# The wavelength–energy Jacobian and apparent peak shifts

## 1. At "the spectrum": which function is meant

A spectrum is a signal per unit interval of some variable, and that variable is part of its definition. Four premises fix the meaning used here.

1. $\lambda$ is the vacuum wavelength, $\nu$ the frequency and $E=h\nu=hc/\lambda$ the photon energy, with $h$ Planck's constant and $c$ the speed of light.
2. The signal is radiant power, or radiant power per unit area, with any detector response divided out. The powers in disjoint spectral intervals add.
3. The power has a positive, smooth density on the range considered, which lies in $E>0$, and the total power and total photon rate in that range are finite.
4. The power carried by a given set of photons does not depend on the variable used to label them.

The letter $I$ denotes a density of power and $N$ a density of photon rate. A subscript names the variable: $I_E$ is power per unit energy and $I_\lambda$ is power per unit wavelength. Two densities in one equation are evaluated at corresponding points, $E=hc/\lambda$. Since $I_E$ and $I_\lambda$ have different dimensions, replacing $\lambda$ by $hc/E$ in the argument cannot turn one into the other.

## 2. At "the signal is conserved": where the minus sign goes

Take two wavelengths $\lambda_a<\lambda_b$. Their energies satisfy $E_a>E_b$, so the same photons fill the interval from $\lambda_a$ to $\lambda_b$ and the interval from $E_b$ to $E_a$. By premise 4,

$$\int_{\lambda_a}^{\lambda_b} I_\lambda\,d\lambda=\int_{E_b}^{E_a} I_E\,dE. \tag{1}$$

Each integral runs from its smaller limit to its larger one, which keeps both densities positive. On the left substitute $\lambda=hc/E$, with $d\lambda=-(hc/E^2)\,dE$:

$$\int_{\lambda_a}^{\lambda_b} I_\lambda\,d\lambda=-\int_{E_a}^{E_b} I_\lambda\,\frac{hc}{E^2}\,dE=\int_{E_b}^{E_a} I_\lambda\,\frac{hc}{E^2}\,dE.$$

The minus sign has been spent on restoring the order of the limits. Comparison with (1) shows that $I_E-I_\lambda hc/E^2$ integrates to zero over every interval. If this continuous function were nonzero at some point, it would keep one sign in a neighbourhood of that point and give a nonzero integral there. It therefore vanishes, and

$$\boxed{I_E=\frac{\lambda^2}{hc}\,I_\lambda,\qquad I_\lambda=\frac{E^2}{hc}\,I_E.} \tag{2}$$

The factor $\lambda^2/hc=hc/E^2=|d\lambda/dE|$ is the Jacobian. It is the width in wavelength that corresponds to unit width in energy.

The same argument gives $I_y=I_E\,|dE/dy|$ for any smooth variable $y(E)$ whose derivative does not vanish. For frequency, for wavenumber $\tilde\nu=1/\lambda$, and for the logarithm of $E$ in any fixed unit,

$$I_\nu=hI_E,\qquad I_{\tilde\nu}=hc\,I_E,\qquad I_{\ln E}=EI_E=\lambda I_\lambda. \tag{3}$$

The first two factors are constants. Spectra per unit energy, frequency and wavenumber thus have the same shape, and their maxima belong to the same photons.

## 3. At "multiply by the wavelength squared": a channel of finite width

Let a channel collect the power $\Delta P$ between $\lambda_a$ and $\lambda_b$. By (1), $\Delta P$ is the same number on either axis and receives no factor. What changes is the width by which it is divided:

$$\Delta E=\frac{hc}{\lambda_a}-\frac{hc}{\lambda_b}=\frac{hc\,\Delta\lambda}{\lambda_a\lambda_b},\qquad \Delta\lambda=\lambda_b-\lambda_a.$$

The mean densities in the channel are therefore related by

$$\frac{\Delta P}{\Delta E}=\frac{\lambda_a\lambda_b}{hc}\,\frac{\Delta P}{\Delta\lambda}.$$

This is (2) with the geometric mean of the channel edges in place of $\lambda$, and it holds for any channel width. A list of powers from channels of equal $\Delta\lambda$ is proportional to the channel averages of $I_\lambda$. It remains so when the channels are relabelled by their energies, because relabelling does not make their energy widths equal.

## 4. At "divide by the energy": a second factor with a different origin

Every photon between $E$ and $E+\Delta E$ carries an energy between those two values. If the interval holds the power $\Delta P$, its photon rate lies between $\Delta P/(E+\Delta E)$ and $\Delta P/E$. Dividing by the width and letting the width go to zero gives

$$N_E=\frac{I_E}{E}=\frac{\lambda^3}{(hc)^2}\,I_\lambda,\qquad N_\lambda=\frac{I_\lambda}{E}=\frac{\lambda}{hc}\,I_\lambda. \tag{4}$$

The factor $1/E$ changes the quantity that is counted, whereas the Jacobian changes the interval in which it is counted. Both are multiplications by a function of $E$, so their order does not matter, and $N_E=(\lambda^2/hc)N_\lambda$ has the same form as (2).

By (2), (3) and (4), each density introduced so far is a constant times one member of the family

$$F_m(E)=E^m I_E(E). \tag{5}$$

| Density | In terms of $I_E$ | $m$ |
|---|---|---|
| photons per unit energy, $N_E$ | $I_E/E$ | $-1$ |
| power per unit energy, $I_E$ | $I_E$ | $0$ |
| photons per unit wavelength, $N_\lambda$ | $EI_E/hc$ | $1$ |
| power per logarithmic interval, $I_{\ln E}$ | $EI_E$ | $1$ |
| power per unit wavelength, $I_\lambda$ | $E^2I_E/hc$ | $2$ |

One calculation for general $m$ therefore locates the maxima of all of them.

## 5. At "the peak moves": the axis does not move it, the weight does

First change the abscissa and leave the ordinates alone. A function $F(E)$ becomes $G(\lambda)=F(hc/\lambda)$, with

$$\frac{dG}{d\lambda}=-\frac{hc}{\lambda^2}\,\frac{dF}{dE}.$$

The prefactor does not vanish, so the stationary points of $G$ and $F$ correspond. The two functions take the same values, so a maximum stays a maximum. The peak of $I_\lambda$ plotted against $\lambda$ can thus be found by maximising $F_2$ with respect to $E$ and converting the result with $\lambda=hc/E$.

Now include the weight. Since $F_m$ is positive, it is stationary where its logarithm is, and differentiating $\ln F_m=m\ln E+\ln I_E$ gives

$$\frac{d\ln I_E}{dE}=-\frac{m}{E}. \tag{6}$$

Write $E_m$ for the position of the maximum of $F_m$, and $\lambda_m=hc/E_m$. In this notation $E_0$ is the peak of $I_E$ and $\lambda_2$ is the peak of $I_\lambda$. By (6), the peak per wavelength lies at a point where $I_E$ is falling with energy.

The direction of the shift follows without a model of the band. Let $m<m'$, and suppose that $F_m$ and $F_{m'}$ take their greatest values at interior points of the range. Then

$$F_m(E_m)\ge F_m(E_{m'}),\qquad F_{m'}(E_{m'})\ge F_{m'}(E_m).$$

Multiply these inequalities and cancel the positive product $I_E(E_m)I_E(E_{m'})$. What remains is $(E_{m'}/E_m)^{m'-m}\ge1$, so $E_{m'}\ge E_m$. Equality would require (6) to hold at one point for two different values of $m$, which is impossible. Whenever the four interior maxima exist,

$$E_{-1}<E_0<E_1<E_2. \tag{7}$$

In particular $\lambda_2<hc/E_0$: the peak of the power per wavelength lies on the short-wavelength side of the converted peak of the power per energy.

## 6. At "a Gaussian peaks near $E_0+2s^2/E_0$": the root behind the estimate

Let the power per unit energy be

$$I_E=C\exp\left[-\frac{(E-E_0)^2}{2s^2}\right]$$

on a window of positive energies that contains the maxima found below. Here $C$ is a positive constant, and $s^2$ is the variance of the Gaussian extended over the whole real line. The logarithmic derivative is $-(E-E_0)/s^2$, so (6) becomes

$$E^2-E_0E-ms^2=0.$$

For $m>0$ the product of the roots, $-ms^2$, is negative, and there is one positive root:

$$E_m=\frac{E_0+\sqrt{E_0^2+4ms^2}}{2}. \tag{8}$$

It is a maximum, because $d^2\ln F_m/dE^2=-m/E^2-1/s^2$ is negative.

Define the shift $\delta_m=E_m-E_0$. The quadratic equation states that $\delta_mE_m=ms^2$, which can be written in two ways:

$$E_0=E_m-\frac{ms^2}{E_m},\qquad \frac{ms^2}{E_0}=\delta_m\left(1+\frac{\delta_m}{E_0}\right). \tag{9}$$

The first recovers the centre from a displaced peak when $s$ is known. The second shows that for $m>0$ the estimate $ms^2/E_0$ exceeds the true shift by the fraction $\delta_m/E_0$, and that this fraction is itself less than $ms^2/E_0^2$.

For $4|m|s^2<E_0^2$ the binomial series $\sqrt{1+z}=1+z/2-z^2/8+\dots$ applies to (8) with $z=4ms^2/E_0^2$:

$$E_m=E_0+\frac{ms^2}{E_0}-\frac{m^2s^4}{E_0^3}+\dots \tag{10}$$

Setting $m=2$ gives the peak of the power per wavelength,

$$\boxed{E_2=\frac{E_0+\sqrt{E_0^2+8s^2}}{2}=E_0+\frac{2s^2}{E_0}-\frac{4s^4}{E_0^3}+\dots}$$

The coefficient 2 of the leading shift is the exponent of $E$ in the factor $E^2/hc$ of (2). For photons per wavelength, $m=1$, the leading shift from $E_0$ is half as large.

The Gaussian falls to half its height where $(E-E_0)^2=2s^2\ln2$. Its full width at half maximum $\Gamma$ therefore obeys $\Gamma^2=8s^2\ln2$, and the leading shift is $\delta_2\simeq\Gamma^2/(4E_0\ln2)$.

To express the shift as a wavelength, define $s_\lambda=\lambda_0s/E_0$, the width $s$ converted with the Jacobian at the band centre. Taking the reciprocal of the series for $E_2$ gives

$$\frac{\lambda_2}{\lambda_0}=1-\frac{2s^2}{E_0^2}+\frac{8s^4}{E_0^4}-\dots,\qquad \lambda_2-\lambda_0\simeq-\frac{2s_\lambda^2}{\lambda_0}. \tag{11}$$

At leading order the fractional displacement is twice the square of the fractional width, on either axis.

## 7. At "the same for photons": a negative exponent needs a condition

For $m=-1$ the quadratic is $E^2-E_0E+s^2=0$. It has two distinct real roots if $E_0>2s$. Both are then positive and their product is $s^2$, so one lies above $s$ and the other below.

The second derivative of $\ln F_{-1}$ is $1/E^2-1/s^2$. The larger root, which is (8) with $m=-1$, is thus a local maximum, and the smaller root is a local minimum. If $E_0\le2s$, the first derivative $-(E^2-E_0E+s^2)/(Es^2)$ is nowhere positive, and $N_E$ has no interior maximum.

The Gaussian has a nonzero limit at $E=0$, so $N_E$ grows as $1/E$ there and its integral diverges logarithmically. Premise 3 therefore requires a window that stops short of zero energy. With $E_0>2s$ and a window that begins between the two roots, $E_{-1}$ is the position of the greatest value of $N_E$.

By (10), the four maxima in (7) are then equally spaced at leading order, with spacing $s^2/E_0$. The same Gaussian band has its peak in $I_\lambda$ higher in energy than its peak in $N_E$ by $3s^2/E_0$ at that order.

## 8. At "variance": what replaces it for another band shape

Condition (6) is local, so the width that governs a small shift must be a property of the band near its top. To identify it, take a band of fixed shape and adjustable width $w$:

$$I_E=C\,e^{g(u)},\qquad u=\frac{E-E_0}{w}.$$

Let $g$ be smooth, with $g'(0)=0$, $g''(0)=-\kappa<0$ and $g'''(0)=g_3$. With $\epsilon=w/E_0$, multiplying (6) by $w$ gives

$$g'(u)+\frac{m\epsilon}{1+\epsilon u}=0.$$

At $\epsilon=0$ this is solved by $u=0$, and the derivative of the left side with respect to $u$ is $-\kappa\ne0$. By the implicit function theorem there is a smooth solution $u(\epsilon)$ for small $\epsilon$, and by continuity of the second derivative it remains a local maximum.

Insert $u=a\epsilon+b\epsilon^2+O(\epsilon^3)$ and $g'(u)=-\kappa u+g_3u^2/2+O(u^3)$. The fraction equals $m\epsilon+O(\epsilon^3)$, since $u$ is itself of order $\epsilon$. The terms in $\epsilon$ give $\kappa a=m$, and those in $\epsilon^2$ give $\kappa b=g_3a^2/2$. With $\delta_m=wu$,

$$\delta_m=\frac{ms_c^2}{E_0}+\frac{m^2g_3w^3}{2\kappa^3E_0^2}+O\!\left(\frac{w^4}{E_0^3}\right), \tag{12}$$

where the curvature width $s_c$ is defined by

$$\frac{1}{s_c^2}=\frac{\kappa}{w^2}=-\left.\frac{d^2\ln I_E}{dE^2}\right|_{E_0}.$$

The leading shift is thus set by the curvature of the logarithm at the peak, and asymmetry enters one order later through $g_3$. For a Gaussian $s_c=s$ and $g_3=0$, which reproduces the leading shift in (10).

For a Lorentzian, $I_E\propto1/[(E-E_0)^2+\gamma^2]$ with half-width $\gamma$, the variance over the whole line diverges, but $s_c^2=\gamma^2/2$ is finite. Equation (12) predicts $\delta_2\simeq\gamma^2/E_0$. Directly, (6) with $m=2$ reads $E(E-E_0)=(E-E_0)^2+\gamma^2$, which reduces to $E_0(E-E_0)=\gamma^2$. For this shape and $m=2$ the leading term is the whole shift.

## 9. At "the position of the band": what survives a change of variable

By (1), the total power $P=\int I_E\,dE=\int I_\lambda\,d\lambda$ is the same on both axes. So is the total photon rate $\Phi=\int N_E\,dE=\int N_\lambda\,d\lambda$, and so is the fraction of either total between two given spectral points.

Define the median energy $E_{\rm med}$ as the energy below which half the power lies. The same photons are those with wavelengths above $hc/E_{\rm med}$. The median wavelength is therefore $hc/E_{\rm med}$, so the median converts by the plain relation that fails for the peak.

A mean needs its weight stated. Let $\langle\cdot\rangle_P$ denote an average weighted by power and $\langle\cdot\rangle_\Phi$ one weighted by photon rate. From (4), the mean photon energy is $\langle E\rangle_\Phi=\int EN_E\,dE/\Phi=P/\Phi$. From (2) and (4),

$$\langle\lambda\rangle_P=\frac1P\int\frac{hc}{E}\,I_E\,dE=\frac{hc\,\Phi}{P}=\frac{hc}{\langle E\rangle_\Phi}. \tag{13}$$

The power-weighted mean wavelength thus corresponds to the photon-weighted mean energy. With the same weight on both sides the correspondence fails. When $\langle E\rangle_P$ is finite, the Cauchy–Schwarz inequality applied to $\sqrt E$ and $1/\sqrt E$ gives $\langle E\rangle_P\langle\lambda\rangle_P>hc$. The inequality is strict because $E$ is not constant over the band.

## 10. At "absorbance takes no Jacobian": a ratio of two densities

Let a collimated beam cross a homogeneous sample of thickness $\ell$ containing $n$ independent absorbers per unit volume. Assume linear absorption, with no reflection, scattering or emission. The transmittance $\mathcal T$ is the outgoing power divided by the incoming power in the same channel, in the limit of a narrow channel.

Numerator and denominator refer to the same photon energy. They receive the same Jacobian from (2) and the same factor $1/E$ from (4), and both factors cancel:

$$\mathcal T=\frac{I_E^{\rm out}}{I_E^{\rm in}}=\frac{I_\lambda^{\rm out}}{I_\lambda^{\rm in}}=\frac{N_E^{\rm out}}{N_E^{\rm in}}=\frac{N_\lambda^{\rm out}}{N_\lambda^{\rm in}}. \tag{14}$$

Under these premises the Beer–Lambert law gives $\mathcal T=e^{-n\sigma\ell}$, with $\sigma$ the absorption cross-section. The decadic absorbance is $A=-\log_{10}\mathcal T=n\sigma\ell/\ln10$. Both $A$ and $\sigma$ are fixed by the value of $\mathcal T$ at one spectral point, so they convert by substitution of the argument alone. By the first step of comment 5, an absorption maximum at $E_{\rm abs}$ appears on a wavelength axis at $hc/E_{\rm abs}$.

A Jacobian returns as soon as a cross-section is integrated. With $I$ now the incident power per unit area, the power taken up by one absorber is

$$\int\sigma(E)\,I_E\,dE=\int\sigma(hc/\lambda)\,I_\lambda\,d\lambda.$$

The product $\sigma I$ is a density and takes one Jacobian, which is already contained in $I_\lambda$. Likewise the area of an absorption band on the energy axis is

$$\int\sigma(E)\,dE=\int\sigma(hc/\lambda)\,\frac{hc}{\lambda^2}\,d\lambda.$$

Here the factor belongs to the element $dE$, and the cross-section itself is unchanged.

A separation between an absorption peak and an emission peak therefore depends on the form of the emission spectrum. Define the apparent Stokes shift as $E_{\rm abs}-E_m$. For the Gaussian emission band of comment 6, the value read from $I_\lambda$ is smaller than that read from $I_E$ by $\delta_2\simeq2s^2/E_0$, because the emission peak moves while the absorption peak stays.

## 11. At "Planck's law": one emitter, four maxima

Take a black surface at temperature $T$ radiating into vacuum, and let $k_B$ be Boltzmann's constant. Planck's law for the power emitted per unit area into the hemisphere is

$$I_E=\frac{2\pi}{h^3c^2}\,\frac{E^3}{e^x-1},\qquad x=\frac{E}{k_BT}=\frac{hc}{\lambda k_BT}. \tag{15}$$

Applying (2), (3) and (4) gives

$$I_\nu=\frac{2\pi h\nu^3}{c^2(e^x-1)},\qquad I_\lambda=\frac{2\pi hc^2}{\lambda^5(e^x-1)},$$

$$N_\nu=\frac{2\pi\nu^2}{c^2(e^x-1)},\qquad N_\lambda=\frac{2\pi c}{\lambda^4(e^x-1)}.$$

At fixed $T$ each is proportional to $x^p/(e^x-1)$, with $p=m+3$. Setting the logarithmic derivative $p/x-1/(1-e^{-x})$ to zero gives

$$\frac{x}{1-e^{-x}}=p. \tag{16}$$

The left side tends to 1 as $x\to0$ and grows without bound. Its derivative is $e^{-x}(e^x-1-x)/(1-e^{-x})^2$, which is positive for $x>0$. For each $p>1$ there is thus one positive root, and it is a maximum because the logarithmic derivative changes there from positive to negative.

Rearranged, (16) reads $(x-p)e^{x-p}=-pe^{-p}$. This is solved by the Lambert function, defined by $W(z)e^{W(z)}=z$. The lower real branch gives $x-p=-p$, the root $x=0$ introduced by clearing the denominator. The principal branch $W_0$ gives the peak:

$$x_m=\frac{E_m}{k_BT}=p+W_0(-pe^{-p}),\qquad p=m+3. \tag{17}$$

Since $x_m$ does not depend on $T$, each form has its own displacement law, $\lambda_mT=hc/(k_Bx_m)$. The ratio $\lambda_0/\lambda_2=x_2/x_0$ is the same at every temperature.

For the curvature width, differentiate $\ln I_E$ twice with respect to $x$, which gives $-3/x^2+e^{-x}/(1-e^{-x})^2$. At $x_0$, (16) supplies $1-e^{-x_0}=x_0/3$, and the second derivative becomes $-3(x_0-2)/x_0^2$. Hence

$$\frac{s_c^2}{E_0^2}=\frac{1}{3(x_0-2)}. \tag{18}$$

The fractional width is independent of temperature, so no choice of $T$ takes this spectrum to the narrow-band limit of (12).

For the totals, expand $1/(e^x-1)=\sum_{j\ge1}e^{-jx}$ and integrate the positive terms one by one. This gives $\int_0^\infty x^p\,dx/(e^x-1)=p!\,\zeta(p+1)$, with $\zeta$ the Riemann zeta function. With $\zeta(4)=\pi^4/90$,

$$P=\frac{2\pi^5(k_BT)^4}{15h^3c^2},\qquad \Phi=\frac{4\pi\zeta(3)(k_BT)^3}{h^3c^2},\qquad \langle E\rangle_\Phi=\frac{\pi^4k_BT}{30\,\zeta(3)}. \tag{19}$$

## 12. In numbers: a black body at 5800 K

At $T$ = 5800 K the thermal energy is $k_BT$ = 0.4998 eV, and $hc/k_BT$ = 2481 nm. Equation (17) gives the four maxima, in the order required by (7).

| Density | $m$ | $x_m$ | $E_m$ (eV) | $E_m/h$ (Hz) | $\lambda_m$ (nm) |
|---|---|---|---|---|---|
| photons per frequency | $-1$ | 1.594 | 0.797 | 1.93 × 10¹⁴ | 1557 |
| power per frequency | $0$ | 2.821 | 1.410 | 3.41 × 10¹⁴ | 879 |
| photons per wavelength | $1$ | 3.921 | 1.960 | 4.74 × 10¹⁴ | 633 |
| power per wavelength | $2$ | 4.965 | 2.482 | 6.00 × 10¹⁴ | 500 |

The two peaks of the power differ in wavelength by the factor $x_2/x_0$ = 1.76. Evaluating both densities at both points shows how the Jacobian produces this difference.

| Point | $I_\lambda$ (W m⁻² nm⁻¹) | $\lambda^2/hc$ (nm/eV) | $I_E$ (W m⁻² eV⁻¹) |
|---|---|---|---|
| $\lambda_2$ | 8.45 × 10⁴ | 201 | 1.70 × 10⁷ |
| $\lambda_0$ | 4.51 × 10⁴ | 623 | 2.81 × 10⁷ |

In each row the last entry is the product of the two before it. The point $\lambda_2$ has more power per unit wavelength, but a unit of energy spans a wider range of wavelength at $\lambda_0$, by enough to reverse the order.

The shift between these peaks is $E_2-E_0$ = 1.07 eV. Equation (18) gives $s_c/E_0$ = 0.637, or $s_c$ = 0.898 eV. The leading term of (12) is then $2s_c^2/E_0$ = 1.14 eV, which is too large by 6.8 percent. The Gaussian root (8) with $s=s_c$ gives 0.748 eV, which is too small by 30 percent. Peak position and curvature therefore do not suffice to fix the shift of this broad band, which requires (16).

The maximum climbs in energy with each step in $m$, from 0.797 eV for $N_E$ to 2.482 eV for $I_\lambda$, in the four densities of the black body at 5800 K, each plotted here divided by its own greatest value. All four share one energy axis, so the displacement comes from the weight $E^m$ in (5) alone. The vertical lines mark the two peaks of the power, $E_0$ and $E_2$, which lie 1.07 eV apart.

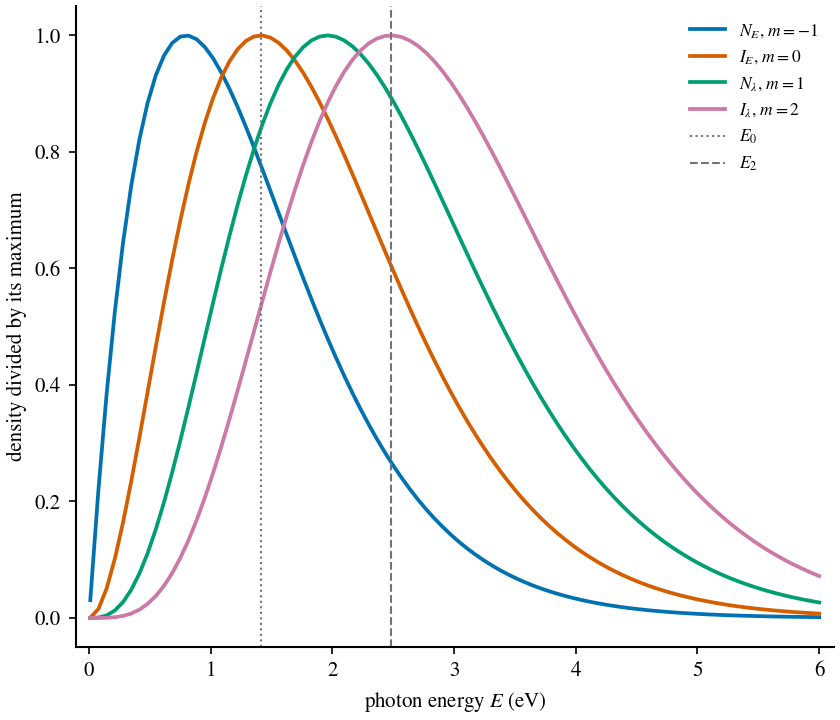

The totals from (19) are $P$ = 6.42 × 10⁷ W m⁻² and $\Phi$ = 2.97 × 10²⁶ photons m⁻² s⁻¹. The mean photon energy is 1.35 eV, and by (13) the power-weighted mean wavelength is 918 nm. The median is the upper limit at which the integral of $x^3/(e^x-1)$ from zero reaches $\pi^4/30$, half its total. It lies at $x$ = 3.503, that is at 1.75 eV on the energy axis and at the corresponding 708 nm on the wavelength axis.

Finally take the window from 400 nm to 700 nm, whose edges have the energies 3.10 eV and 1.77 eV. Omitting the Jacobian, by plotting the values of $I_\lambda$ against $E$ and taking areas, amounts to integrating $x^5/(e^x-1)$ and assigns the window 43.5 percent of the total. Integrating $I_\lambda$ over wavelength gives 2.36 × 10⁷ W m⁻², and integrating $I_E$ over energy gives 2.36 × 10⁷ W m⁻². These agree, as (1) requires, and the window carries 36.8 percent of the emitted power.